Dear colleague,

The cylinder on your gas line holds a liquefied process gas under its own vapour, and you ask what the van der Waals equation says about its pressure, densities and heat of vaporisation close to the critical point. I answer for a model fluid that obeys the equation, and derive the answer twice, so that you can check one route against the other.

## Conventions and result

The equation of state, with constants $a>0$ and $b>0$ and molar volume $V$, is

$$P=\frac{RT}{V-b}-\frac{a}{V^2}.$$

At the critical point the first and second derivatives of $P$ with respect to $V$ vanish at fixed $T$:

$$\frac{RT}{(V-b)^2}=\frac{2a}{V^3},\qquad \frac{2RT}{(V-b)^3}=\frac{6a}{V^4}.$$

Dividing the first by the second gives $V/(V-b)=3/2$. Hence

$$V_c=3b,\qquad RT_c=\frac{8a}{27b},\qquad P_c=\frac{a}{27b^2},\qquad P_cV_c=\tfrac38RT_c .$$

I write $T_r=T/T_c$, $P_r=P/P_c$, $v=V/V_c$, $n=\rho/\rho_c=1/v$, $x=n-1$ and $t=1-T_r$. Subscripts $l$ and $g$ mean liquid and vapour. Heats and entropies are molar. In these variables

$$P_r=\frac{8T_rn}{3-n}-3n^2 .$$

For small $t>0$ the coexisting phases obey

$$n_{l,g}=1\pm2t^{1/2}+\tfrac25t+O(t^{3/2}),\qquad P_r=1-4t+\tfrac{24}{5}t^2+O(t^3),$$

$$L=6RT_c\,t^{1/2}+O(t^{3/2}).$$

On the critical isochore $V=V_c$, the heat capacity $C_V$ is higher by $9R/2$ just below $T_c$ than just above it.

The exponents are defined by $n_l-n_g\propto t^{\beta}$; by an isothermal compressibility $\propto(T_r-1)^{-\gamma}$ on the critical isochore above $T_c$; by $|P_r-1|\propto|x|^{\delta}$ on the critical isotherm; and by $C_V\propto|t|^{-\alpha}$, where a finite jump counts as $\alpha=0$. They are $\beta=1/2$, $\gamma=1$, $\delta=3$, $\alpha=0$.

## First derivation: two integrals over the density gap

**Equilibrium conditions.** At fixed temperature $d\mu=V\,dP$. With $\mu$ in units of $P_cV_c$ this reads $\mu'=P_r'/n$, where the prime means $d/dx$. Differentiating the reduced equation gives

$$\mu'=6\left[T_r\bigl(1+h(x)\bigr)-1\right]=6\left[-t+(1-t)h(x)\right],$$

$$h(x)=\frac{1}{(1+x)(1-x/2)^2}-1=\tfrac34x^2-\tfrac14x^3+O(x^4).$$

Equal chemical potentials require $\int\mu'dx=0$ between the two phases. Equal pressures require $\int(1+x)\mu'dx=0$, so that $\int x\mu'dx=0$ as well.

**Densities.** Let $x_{l,g}=d\pm s$ with $s>0$, and put $x=d+u$. The two conditions become

$$\int_{-s}^{s}u\,h(d+u)\,du=0,\qquad \frac{t}{1-t}=\frac{1}{2}\frac{1}{s}\int_{-s}^{s}h(d+u)\,du .$$

The temperature has dropped out of the first, because a constant times $u$ integrates to zero. With the quadratic and cubic terms of $h$, the first integral is

$$d\,s^3-\tfrac1{10}s^5-\tfrac12d^2s^3+\dots=0 .$$

After division by $s^3$ the left side is a smooth function of $d$ and $s^2$, and its derivative with respect to $d$ is 1 at the origin. The implicit function theorem then gives a single small solution,

$$d=\tfrac1{10}s^2+O(s^4).$$

The second condition gives

$$t=\tfrac14s^2+O(s^4).$$

Therefore $s=2t^{1/2}+O(t^{3/2})$ and $d=\frac25t+O(t^2)$. These are the stated densities, and $\beta=1/2$.

**Pressure.** Expanding the equation of state about $n=1$,

$$P_r=1-4t-6tx-3tx^2+\tfrac32(1-t)x^3+\tfrac34(1-t)x^4+O(x^5).$$

Both phases have this pressure, so I may take the mean of the two expressions. The means of $x$, $x^2$, $x^3$ and $x^4$ are $d$, $s^2+d^2$, $3ds^2+d^3$ and $s^4+6s^2d^2+d^4$. Keeping order $t^2$,

$$P_r=1-4t-6td-3ts^2+\tfrac92ds^2+\tfrac34s^4+O(t^3).$$

With $s^2=4t$ and $d=2t/5$, the four quadratic terms are $-\frac{12}5t^2$, $-12t^2$, $+\frac{36}5t^2$ and $+12t^2$. Their sum is $\frac{24}5t^2$.

**Heat of vaporisation.** The molar volumes differ by

$$V_g-V_l=V_c\frac{n_l-n_g}{n_ln_g}=4V_ct^{1/2}+O(t^{3/2}).$$

The slope of the vapour-pressure curve is $4P_c/T_c$ to leading order. The Clapeyron equation gives

$$L=T(V_g-V_l)\frac{dP}{dT}=16P_cV_ct^{1/2}+O(t^{3/2})=6RT_ct^{1/2}+O(t^{3/2}).$$

**Heat capacity, from the energy.** For a homogeneous fluid

$$\left(\frac{\partial U}{\partial V}\right)_T=T\left(\frac{\partial P}{\partial T}\right)_V-P=\frac a{V^2},$$

so $U=U_0(T)-\frac98RT_c\,n$. Below $T_c$, at mean density $n=1$, let the phases fill volume fractions $\phi_l$ and $\phi_g$. Then $\phi_lx_l+\phi_gx_g=0$. The mole fractions are $\phi_in_i$, so the mole average of $n$ is

$$\phi_ln_l^2+\phi_gn_g^2=1-x_lx_g=1+s^2-d^2=1+4t+O(t^2).$$

Thus $U=U_0(T)-\frac98RT_c(1+4t+\dots)$. Since $dt/dT=-1/T_c$, the two-phase $C_V$ exceeds $dU_0/dT$ by $\frac98\cdot4R=\frac92R$ as $t\to0$. Above $T_c$ the excess is zero. I take $dU_0/dT$ to be finite and continuous at $T_c$; the jump is then $9R/2$ and $\alpha=0$.

**The other exponents.** At $x=0$ the slope of the isotherm is $dP_r/dn=6(T_r-1)$. The compressibility is its inverse in units of $1/P_c$, so $\gamma=1$. At $t=0$ the pressure expansion starts as $P_r-1=\frac32x^3$, so $\delta=3$.

## Second derivation: the entropy gap as parameter

**A closed solution.** Now I expand nothing until the coexistence problem is solved. From $(\partial S/\partial V)_T=(\partial P/\partial T)_V=R/(V-b)$ follows $S=S_0(T)+R\ln(V-b)$, with $S_0$ containing the reference volume. Define

$$w=\frac1{3v-1}=\frac n{3-n},\qquad n=\frac{3w}{1+w},\qquad V-b=\frac{V_c}{3w}.$$

The pressure is $P_r=8T_rw-3n^2$. The molar Gibbs energy $U-TS+PV$, in units of $P_cV_c$, is

$$g=g_0(T)+\tfrac83T_r(\ln w+w)-6n .$$

Write the two phases as $w_l=Ke^{y}$ and $w_g=Ke^{-y}$ with $y>0$. The entropy gap is then

$$S_g-S_l=R\ln\frac{w_l}{w_g}=2yR ,$$

so $y$ is half the entropy of vaporisation in units of $R$. With $D=(1+w_l)(1+w_g)=1+K(2\cosh y+K)$,

$$n_l-n_g=\frac{6K\sinh y}{D},\qquad n_l+n_g=\frac{6K(\cosh y+K)}{D}.$$

Equal pressures, after division by $w_l-w_g=K(e^{y}-e^{-y})$, give

$$T_r=\frac{27K(\cosh y+K)}{4D^2}.$$

Equal Gibbs energies give

$$8T_r(y+K\sinh y)=\frac{54K\sinh y}{D}.$$

Eliminating $T_r$ leaves $(\cosh y+K)(y+K\sinh y)=D\sinh y$. The terms in $K^2$ cancel, and

$$K=\frac{y\cosh y-\sinh y}{\sinh y\cosh y-y}.$$

Each $y>0$ thus yields one temperature and one pair of phases.

The expansion $n_{l,g}=1\pm2t^{1/2}+\frac25t$ from the first derivation follows the closed solution near the critical point, but farther below it makes the liquid too dense and the vapour too thin. The figure shows both results for the two coexisting densities against $T_r$; in these reduced variables no constant of the fluid remains to be chosen.

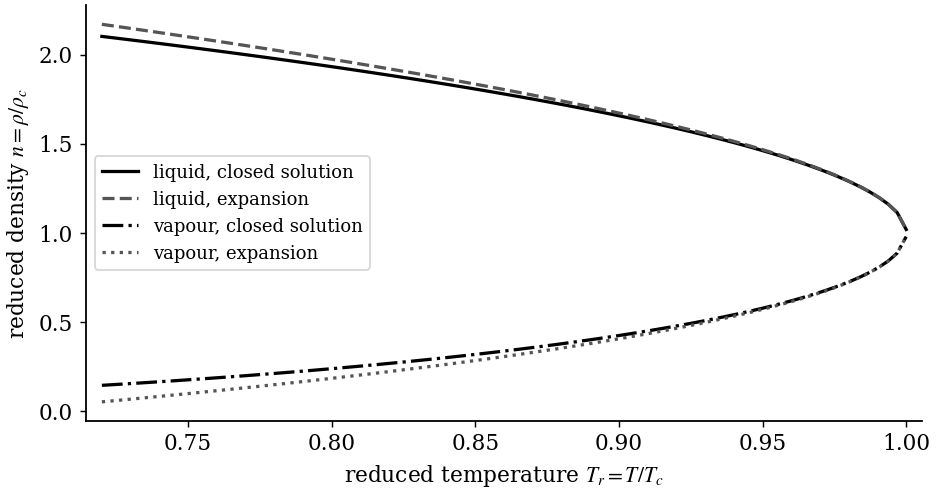

**Temperature.** For small $y$ the numerator of $K$ is $\frac13y^3(1+\frac1{10}y^2+\dots)$ and the denominator is $\frac23y^3(1+\frac15y^2+\dots)$. Hence

$$K=\tfrac12-\tfrac1{20}y^2+O(y^4).$$

It follows that

$$K(\cosh y+K)=\tfrac34\left(1+\tfrac15y^2+\dots\right),\qquad D=\tfrac94\left(1+\tfrac7{45}y^2+\dots\right),$$

$$T_r=1+\left(\tfrac15-\tfrac{14}{45}\right)y^2+\dots=1-\tfrac19y^2+O(y^4).$$

So $t=y^2/9+O(y^4)$ and $y=3t^{1/2}+O(t^{3/2})$.

**Heat of vaporisation.** The entropy gap gives $L=2yRT$ for every $y>0$. Near the critical point this is $6RT_ct^{1/2}$.

**Densities.** Half the density difference is $\frac12(n_l-n_g)=\frac23y+O(y^3)=2t^{1/2}+O(t^{3/2})$. The mean density is

$$\frac{n_l+n_g}{2}=1+\left(\tfrac15-\tfrac7{45}\right)y^2+\dots=1+\tfrac2{45}y^2+\dots=1+\tfrac25t+O(t^2).$$

**Pressure.** Since $v=\frac13+\frac1{3w}$, the volume gap is $v_g-v_l=\frac23\frac{\sinh y}{K}$. The Clapeyron equation in reduced form, with $RT_c/(P_cV_c)=8/3$, becomes

$$\frac{dP_r}{dT_r}=\frac83\frac{2y}{v_g-v_l}=\frac{8Ky}{\sinh y}.$$

Expanding, this is $4(1-\frac1{10}y^2)(1-\frac16y^2)+\dots=4-\frac{16}{15}y^2+\dots=4-\frac{48}5t+O(t^2)$. Integrating from the critical point, where $P_r=1$ and $dT_r=-dt$, gives $P_r=1-4t+\frac{24}5t^2+O(t^3)$.

**Heat capacity, from the entropy.** At mean volume $v=1$ let the mole fractions be $X_l$ and $X_g$. Since the mole average of $1/w$ must equal 2,

$$\tfrac12\left(X_le^{-y}+X_ge^{y}\right)=K,\qquad X_l-X_g=2\frac{\frac12\cosh y-K}{\sinh y}.$$

The entropy relative to the homogeneous fluid at the same $T$ and $v=1$, where $w=\frac12$, is

$$\frac{\Delta S}{R}=-\ln K-\ln2-2y\,\frac{\frac12\cosh y-K}{\sinh y}=\tfrac1{10}y^2-\tfrac35y^2+\dots=-\tfrac92t+O(t^2).$$

The extra heat capacity $T\,d(\Delta S)/dT$ tends to $9R/2$ as $t\to0$. With a finite and continuous background, $\alpha=0$ again.

**The other exponents.** These belong to the homogeneous fluid, and $w$ serves there too. At $w=\frac12$, $(\partial P_r/\partial w)_T=8(T_r-1)$ and $dn/dw=\frac43$, so $dP_r/dn=6(T_r-1)$ and $\gamma=1$. On the critical isotherm

$$P_r-1=\frac{(2w-1)^3}{(1+w)^2}=(1+w)\,x^3 ,$$

because $x=(2w-1)/(1+w)$. The factor $1+w$ tends to $\frac32$, so $\delta=3$.

## What each route assumes

Both routes assume one component, the van der Waals equation with constant $a$ and $b$, and bulk phases with equal temperature, pressure and chemical potential. For the jump in $C_V$ both assume a background heat capacity that is finite and continuous at $T_c$.

The first route also assumes that the gap $s$ is small from the start. It needs the Taylor coefficients of the isotherm at the critical point and the implicit function theorem. Its latent heat rests on the Clapeyron equation, its heat capacity on the energy.

The second route uses the specific forms of both the repulsive and the attractive term to solve the two conditions in closed form. Smallness of $y$ enters at the end, in the expansions. Its latent heat rests on the entropy, its second pressure coefficient on the Clapeyron equation.

The first route carries over to other isotherms of the same structure. If $h$ began with $Bx^2$, with another $B>0$, the second condition would read $t=\frac13Bs^2+\dots$: the amplitude would change and $\beta=1/2$ would stay.

## What this means for your cylinder

Take an assumed critical temperature of 400 K and an assumed critical pressure of 5 MPa, with the cylinder at 396 K, so that $t$ is 0.0100. The expansion and the closed solution of the second route then give:

| Quantity | Expansion | Closed solution |
|---|---|---|
| $\rho_l/\rho_c$ | 1.2040 | 1.2035 |
| $\rho_g/\rho_c$ | 0.80400 | 0.80454 |
| $P$ in MPa | 4.8024 | 4.8024 |
| $L$ in kJ/mol | 1.995 | 1.986 |

The number to compare with your gauge is the reduced slope at the critical point, the Riedel parameter $\alpha_R=d\ln P/d\ln T$. The expansion gives $\alpha_R=4$. The constants $a$ and $b$ set $T_c$ and $P_c$ and then drop out, so no choice of them changes this slope.

If you take the slope from two points, the critical point and one reading below it, the expansion gives

$$\frac{\ln P_r}{\ln T_r}=4+\tfrac65t+O(t^2).$$

At your temperature the closed solution makes this 4.012.

Suppose instead that your fluid has an assumed slope of 8. To first order in $t$ its pressure lies 0.400 MPa below critical at the same temperature, where the van der Waals fluid lies 0.200 MPa below. By the Clapeyron equation, $L/(V_g-V_l)$ tends to $\alpha_RP_c$ at the critical point. That is 40.0 MPa against 20.0 MPa, so at equal $P_c$ and equal volume gap the latent heat is twice as large.

Such a slope contradicts the premise of constant $a$ and $b$. One way to repair it is to let the attraction vary smoothly with temperature, $a(T)=a(T_c)A(T_r)$ with $A(1)=1$, and to keep $b$ constant. Let $m=dA/dT_r$ at $T_r=1$, with $m<1$. In the first derivation $\mu'$ becomes $6[T_r(1+h)-A]$. The condition for $d$ is unchanged, and the other one becomes

$$\frac A{T_r}-1=\frac{1}{2}\frac{1}{s}\int_{-s}^{s}h(d+u)\,du,\qquad\text{so}\qquad s^2=4(1-m)t+O(t^2).$$

The reduced pressure is $1+4(T_r-1)-3(A-1)+O(t^2)$, and therefore

$$\alpha_R=1+3(1-m) .$$

The assumed slope requires $m$ = −1.33: the attraction must weaken on heating. The leading density gap then changes with it, from $\pm2t^{1/2}$ to $\pm2(1-m)^{1/2}t^{1/2}$, where the new coefficient is 3.06. Within this modified model, a slope from your pressure gauge thus predicts the leading density difference, and a density measurement on the same fluid tests the prediction.